Appendix A. Size, coupling and field gradient of a silicon dot inferred from its phonon bottleneck

A.1 Data and unknowns

A large silicon dot holds one electron and has its lowest orbital transition at E₀ = 0.300 meV. A magnetic field in the plane of the dot splits the ground orbital into two spin levels, separated by the Zeeman energy E. Table A1 lists the decay rate of the first excited orbital and the decay rate of the upper spin level at five values of E below E₀. The values are made up for this exercise and are rounded as readings are.

Table A1. Transition energies and decay rates.

| i | Transition | Eᵢ (meV) | Γᵢ (s⁻¹) |
|---|---|---|---|
| 0 | orbital | 0.300 | 1.48 × 10⁸ |
| 1 | spin | 0.050 | 0.0708 |
| 2 | spin | 0.100 | 2.30 |
| 3 | spin | 0.150 | 20.8 |
| 4 | spin | 0.200 | 129 |
| 5 | spin | 0.250 | 893 |

The confinement is the same for all six readings. Each ln Γᵢ carries an independent error of zero mean and standard deviation σ = 3 %. The energy E₀ carries a further independent error of standard deviation 0.001 meV, and the five Zeeman energies are taken as free of error. Four quantities are to be inferred, with their uncertainties: the length l of the dot, the in-plane mass m, the deformation potential D and the magnetic field gradient b that allows the spin to relax.

A.2 The model

The electron occupies a single valley with isotropic in-plane mass m. It is confined to the plane z = 0, with zero thickness, by the potential mω₀²(x² + y²)/2, where ħω₀ = E₀. With l = √(ħ/(mω₀)), the ground orbital |0⟩ and the excited orbital |p⟩ have the wave functions

ψ₀ = exp[−(x² + y²)/(2l²)]/(l√π),  ψₚ = √2 (x/l) ψ₀.  (A1)

The excited orbital directed along y has the same energy as |p⟩ and, by rotational symmetry, the same decay rate.

The lattice is an unbounded isotropic continuum of density ρ at zero temperature. A displacement field U couples to the electron through the energy D div U, which is independent of spin. Transverse waves have no divergence and drop out. Longitudinal waves have the dispersion ω = vq, and emission of one such phonon is taken to be the sole decay process.

To fix v, we average the stiffness of the cubic crystal over directions. For a uniaxial strain along the unit vector n this stiffness is C₁₁ Σ nⱼ⁴ + 2(C₁₂ + 2C₄₄) Σ nⱼ²nₖ², where the second sum runs over the three pairs j < k. The spherical averages of nⱼ⁴ and nⱼ²nₖ² are 1/5 and 1/15, so we set

ρv² = (3C₁₁ + 2C₁₂ + 4C₄₄)/5.  (A2)

The compiled values for silicon (Oses 2018) are C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa, which give ρv² = 188.6 GPa. With an assumed density ρ = 2300 kg/m³, the speed is v = 9.05 km/s. The quantities inferred below are parameters of this model.

A.3 The emission rate and the bottleneck factor

Let the phonon wave vector q have the polar angle θ from the normal z and the azimuth φ from the x axis, and let X = (x, y, 0). The two Gaussian integrals over x and y give

M = ⟨0|exp(iq·X)|p⟩ = i (ql/√2) sin θ cos φ exp(−q²l² sin²θ/4).  (A3)

Because both orbitals are real, ⟨p|exp(iq·X)|0⟩ has the same value. A mode in the volume V has the zero-point amplitude √(ħ/(2ρVvq)), so its squared coupling is D²ħq|M|²/(2ρVv). For weak coupling, Fermi's golden rule gives the rate of emitting a phonon of energy E = ħω through this matrix element:

W(E) = (2π/ħ) ∫ [d³q/(2π)³] [D²ħq/(2ρv)] |M|² δ(E − ħvq)
     = [D²ω³/(8π²ρħv⁵)] ∫ |M|² dΩ.  (A4)

In the last integral q = ω/v. Define the transit time τ = l/v and the dimensionless size s = ωl/v = Eτ/ħ. The integral of cos²φ is π, and with u = cos θ the integral over the solid angle becomes (2π/3)s²F(s), where

F(s) = (3/4) ∫₋₁¹ (1 − u²) exp[−s²(1 − u²)/2] du.  (A5)

The rate is therefore

W(E) = D²l²ω⁵F(s)/(12πρħv⁷) = K E⁵ F(s),  K = D²τ²/(12πρħ⁶v⁵).  (A6)

The normalisation is such that F(0) = 1. Thus KE⁵ is the dipolar rate, which results when exp(iq·X) is expanded to first order in q. The integrand of (A5) decreases with s, so F falls monotonically from 1. This suppression is the phonon bottleneck.

The substitution w = 1 − u² turns (A5) into Euler's integral for Kummer's function:

F(s) = (3/4) ∫₀¹ w (1 − w)^(−1/2) exp(−s²w/2) dw = ₁F₁(2; 5/2; −s²/2).  (A7)

Expanding the exponential gives F = 1 − 2s²/5 + O(s⁴) at small s. For large s, put ξ = s²w/2. Then F is 3/s⁴ times the integral of ξ exp(−ξ)(1 − 2ξ/s²)^(−1/2) from 0 to s²/2, and this integral tends to 1. Hence

F → 3/s⁴,  W → D²ω/(4πρħv³l²)  for s → ∞.  (A8)

At fixed l the rate crosses over from ω⁵ to ω. The orbital decay rate is the value of W at the orbital energy,

Γ₀ = K E₀⁵ F(s₀),  s₀ = E₀τ/ħ.  (A9)

If E₀ itself is varied at fixed m, then l² changes as 1/E₀ and s₀² = E₀/(mv²). The two limits of the orbital rate are accordingly E₀⁴ and E₀².

A.4 The spin rate

The magnetic field is taken to act on the spin alone, and the model has no spin–orbit coupling. The uniform part B of the field points along x and gives E = gμB B, where μB is the Bohr magneton and g = 2 is an assumed value. The gradient adds a field bx along z, and with it the perturbation H′ = gμB b x Sz. The spin operator Sz, in units of ħ, has the matrix element 1/2 between the upper state ↑ and the lower state ↓, both quantised along x. The rates depend on b² and D², so b and D denote magnitudes.

The coordinate x connects |0⟩ to |p⟩ alone, with ⟨p|x|0⟩ = l/√2. The coupling energy is thus λ = gμB b l/(2√2), and to first order in λ the two spin levels are

|0↑⟩ − [λ/(E₀ − E)] |p↓⟩  and  |0↓⟩ − [λ/(E₀ + E)] |p↑⟩.  (A10)

This requires λ ≪ E₀ − E. Since exp(iq·X) conserves spin, its matrix element between these two states is

−λM [1/(E₀ − E) + 1/(E₀ + E)] = −ηM/(1 − r²),

where r = E/E₀ and η = 2λ/E₀ = gμB b l/(√2 E₀). For E < E₀ the lower spin level is the sole state below the upper one. The factor multiplying M does not depend on the direction of q, so (A6) applies with the phonon energy equal to the Zeeman energy:

Γᵢ = η² K Eᵢ⁵ F(sᵢ)/(1 − rᵢ²)²,  sᵢ = Eᵢτ/ħ,  i = 1, …, 5.  (A11)

Removing the known factors defines the reduced rates

Zᵢ = Γᵢ (1 − rᵢ²)²/Eᵢ⁵ = P F(sᵢ),  P = η²K.  (A12)

Equations (A9) and (A12) set the order of the inversion. The variation of Zᵢ with energy gives τ, their common scale gives P, and the orbital rate then separates K from η².

A.5 Uniqueness of the transit time

The sensitivity of a rate to τ is measured by

κ(s) = −d ln F/d ln s = s²⟨w⟩ = (4/5) s² ₁F₁(3; 7/2; −s²/2)/F(s).  (A13)

The brackets denote an average weighted with the integrand of (A7). At fixed l the local exponent of W in the energy is 5 − κ. The function κ starts as 4s²/5, and the substitution that gave (A8) shows that it tends to 4 at large s.

Differentiating κ = s²⟨w⟩ gives sκ′ = 2κ + κ² − s⁴⟨w²⟩, where the prime means d/ds. The function w²(1 − w)^(1/2) exp(−s²w/2) vanishes at w = 0 and w = 1, so its derivative with respect to w integrates to zero. This yields 4 − 5⟨w⟩ − s²(⟨w⟩ − ⟨w²⟩) = 0, and eliminating ⟨w²⟩ leaves

sκ′ = κ² − 3κ + s²(4 − κ).  (A14)

At a point where κ′ = 0, differentiation of (A14) gives κ″ = 2(4 − κ). The slope κ′ is positive at small s, and at its first zero it would need κ″ ≤ 0, which is impossible while κ < 4. At κ = 4, equation (A14) gives sκ′ = 4, which is positive. So κ increases as long as it is below 4, and once it has reached 4 it does not fall below that value again.

Now consider the ratio of the outermost reduced rates, R = Z₅/Z₁ = F(s₅)/F(s₁), and write κᵢ = κ(sᵢ). By (A13), −ln R is the integral of κ over ln s from s₁ to s₅. If R > (E₁/E₅)⁴, the mean of κ on that interval is below 4. This forces κ₁ < 4 and therefore κ₅ > κ₁, so that

d ln R/d ln τ = κ₁ − κ₅ < 0.  (A15)

As τ runs from zero to infinity, R passes continuously from 1 to (E₁/E₅)⁴. It takes each value strictly between these limits, and by (A15) it crosses each of them downwards, hence a single time. A ratio in this interval determines a unique τ.

Table A1 gives R = 0.399, which lies between (E₁/E₅)⁴ = 0.0016 and 1. The unique solution is τ = 4.16 ps.

A.6 Fit to all the readings

From here on, sums and bars (means) run over the five spin readings. Let yᵢ = ln Zᵢ, with Zᵢ and P expressed in one fixed unit, and define the residuals

eᵢ = yᵢ − ln P − ln F(sᵢ).

At the stated E₀ the yᵢ have equal and independent errors, so we minimise χ² = Σ eᵢ²/σ². Setting the derivatives with respect to ln P and ln τ to zero gives

Σ eᵢ = 0,  Σ κᵢeᵢ = 0.  (A16)

The first condition makes ln P the mean of yᵢ − ln F(sᵢ), which leaves a minimisation in the one variable τ. The minimum next to the two-point solution lies at τ = 4.08 ps, with PE₀⁵ = 531 s⁻¹. Table A2 shows the fit.

Table A2. Reduced rates and fitted quantities.

| i | Zᵢ/Z₁ | sᵢ | F(sᵢ) | κᵢ | eᵢ (%) |
|---|---|---|---|---|---|
| 1 | 1 | 0.310 | 0.962 | 0.076 | 1.9 |
| 2 | 0.849 | 0.619 | 0.859 | 0.303 | -3.1 |
| 3 | 0.719 | 0.929 | 0.711 | 0.672 | -0.8 |
| 4 | 0.581 | 1.238 | 0.549 | 1.168 | 3.7 |
| 5 | 0.399 | 1.548 | 0.398 | 1.764 | -1.7 |

Every residual is smaller than 2σ in magnitude, and χ² = 3.4 for three degrees of freedom. The dipolar law, with F = 1 and P as its one parameter, gives χ² = 567 for four degrees of freedom and is rejected.

At the orbital energy the fit gives s₀ = 1.86, F(s₀) = 0.272 and κ₀ = κ(s₀) = 2.42. The bottleneck thus lengthens the orbital lifetime by a factor of 3.67. The local exponent there is 5 − κ₀ = 2.58, between the limiting exponents 5 and 1.

The reduced rate in units of its fitted scale, Z/P, is plotted against the phonon energy E, with the five spin readings as points and F(Eτ/ħ) at τ = 4.08 ps as the curve. The readings follow the curve downwards, whereas the dipolar law would make them independent of energy. Continued beyond the last reading to E₀, the same curve gives the factor F(s₀) = 0.272 by which the orbital rate is suppressed.

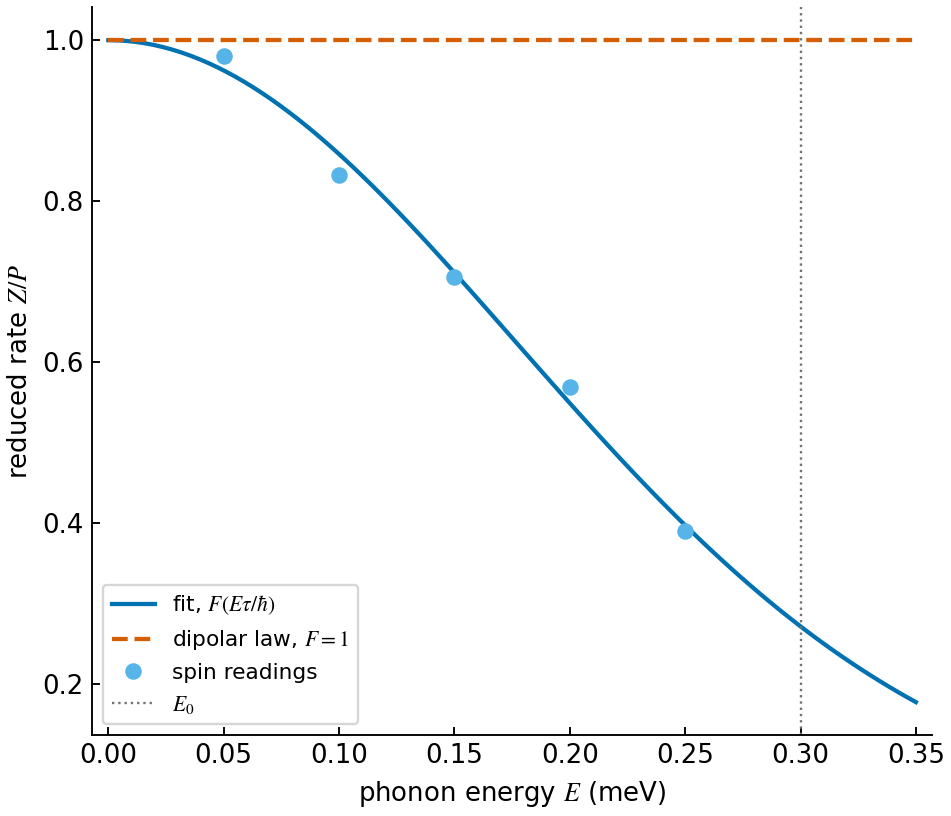

The remaining parameters follow from (A6), (A9) and the definitions of l, τ, η and P:

K = Γ₀/[E₀⁵F(s₀)],  η = √(P/K),
l = vτ,  m = ħ²/(E₀l²),
D = √(12πρħ⁶v⁵K)/τ,  b = √2 ηE₀/(gμB l).  (A17)

The intermediate values are KE₀⁵ = 5.44 × 10⁸ s⁻¹ and η = 9.88 × 10⁻⁴. The largest admixture in (A10) is λ/(E₀ − E₅) = 0.0030, so the solution satisfies the premise λ ≪ E₀ − E at all five energies.

A.7 Propagation of the errors

Let δᵢ be the error of ln Γᵢ, δ₀ that of ln Γ₀, and ε that of ln E₀. We work to first order in these errors. The residuals are themselves of the order of the errors, so their products with errors are dropped. An error in E₀ enters each yᵢ through the factor (1 − rᵢ²)² in (A12):

δyᵢ = δᵢ + βᵢε,  βᵢ = 4rᵢ²/(1 − rᵢ²).  (A18)

The coefficient rises from β₁ = 0.114 to β₅ = 9.09 as the Zeeman energy approaches E₀, and its mean is β̄ = 2.85.

The residuals change by δeᵢ = δyᵢ − δ ln P + κᵢ δ ln τ, and the changed residuals must again satisfy (A16). Define dᵢ = κᵢ − κ̄ and Q = Σ dᵢ². Summing δeᵢ with the weights dᵢ eliminates δ ln P, because Σ dᵢ = 0. Summing with equal weights then gives δ ln P. The results are

δ ln τ = t + cε,  t = −Σ dᵢδᵢ/Q,  c = −Σ dᵢβᵢ/Q,
δ ln P = δ̄ + β̄ε + κ̄ δ ln τ.  (A19)

Here κ̄ = 0.797, Q = 1.85 and c = −5.12. The sign of c is negative: an overestimate of E₀ raises the reduced rates most at high energy, which the fit reads as a weaker bottleneck and a smaller dot.

Since s₀ is proportional to E₀τ, the first relation of (A17) gives δ ln K = δ₀ − (5 − κ₀)ε + κ₀ δ ln τ. Inserting this and (A19) into the other relations, with the abbreviation Λ = κ₀ + 2 − κ̄, we obtain

δ ln l = δ ln τ,
δ ln m = −ε − 2 δ ln τ,
2 δ ln D = δ₀ − (5 − κ₀)ε + (κ₀ − 2) δ ln τ,
2 δ ln b = δ̄ − δ₀ + (β̄ + 7 − κ₀)ε − Λ δ ln τ.  (A20)

The four quantities t, δ̄, δ₀ and ε are mutually uncorrelated. For t and δ̄ this follows because their covariance is proportional to Σ dᵢ, and the other pairs involve different readings. The variances of t, δ̄ and δ₀ are σ²/Q, σ²/5 and σ². The errors of the rates therefore contribute the relative standard deviations

l: σ/√Q,
m: 2σ/√Q,
D: (σ/2) √[1 + (κ₀ − 2)²/Q],
b: (σ/2) √[6/5 + Λ²/Q].  (A21)

Collecting the terms in ε, including those inside δ ln τ, gives the logarithmic derivatives with respect to E₀:

l: c,
m: −1 − 2c,
D: [κ₀ − 5 + (κ₀ − 2)c]/2,
b: [β̄ + 7 − κ₀ − Λc]/2.  (A22)

The magnitude of each is multiplied by the standard deviation of ε, which is 0.33 %, and the product is added in quadrature to the corresponding entry of (A21). Table A3 gives the budget.

Table A3. Relative standard deviations of the inferred parameters.

| Parameter | From rates (%) | Derivative (A22) | From E₀ (%) | Total (%) |
|---|---|---|---|---|
| τ and l | 2.2 | -5.12 | 1.7 | 2.8 |
| m | 4.4 | 9.25 | 3.1 | 5.4 |
| D | 1.6 | -2.37 | 0.8 | 1.8 |
| b | 4.3 | 13.00 | 4.3 | 6.1 |

With mₑ the free-electron mass, the parameters of the model are

l = (36.9 ± 1.0) nm,
m = (0.186 ± 0.010) mₑ,
D = (6.01 ± 0.11) eV,
b = (0.098 ± 0.006) mT/nm.

The deformation potential has the smallest relative error of the four. At fixed E₀ the orbital rate is proportional to D²s₀²F(s₀), and s²F(s) is stationary where κ = 2. The error of τ therefore enters ln D with the weight (κ₀ − 2)/2, which is 0.21 for this dot.

A.8 What limits the inference

By (A21), the precision of the length is set by Q, the spread of the κᵢ. For given energies and small τ, all κᵢ are close to 4sᵢ²/5, so Q scales as τ⁴ and the relative error of l grows as 1/τ². For large τ, all κᵢ tend to 4 and Q again tends to zero. In that limit (A8) and (A11) show that the rates fix the combinations D/l and bl, but not l itself. The length is thus obtained from the crossover between the ω⁵ and ω laws.

The fifth reading adds to Q, but it also has the largest βᵢ. Repeating the sums of (A19) over the first four readings, at the same τ, gives Q₄ = 0.681 and c₄ = −2.84. The total error of l would then be 3.8 %, larger than the 2.8 % from five readings. Equating the two variances shows that the four-point fit becomes the more precise one when the standard deviation of E₀ exceeds

σE₀ √[(1/Q₄ − 1/Q)/(c² − c₄²)] = 0.0020 meV.  (A23)

The uncertainties in Table A3 hold at fixed ρ, g and elastic constants. The values of τ, K and η do not depend on these inputs, because they follow from (A9) and (A12) alone. At fixed elastic constants, (A2) makes v proportional to ρ^(−1/2). Equation (A17) then converts the results to any other choice of the two assumed parameters: l scales as ρ^(−1/2), m as ρ, D as ρ^(−3/4), and b as ρ^(1/2)/g.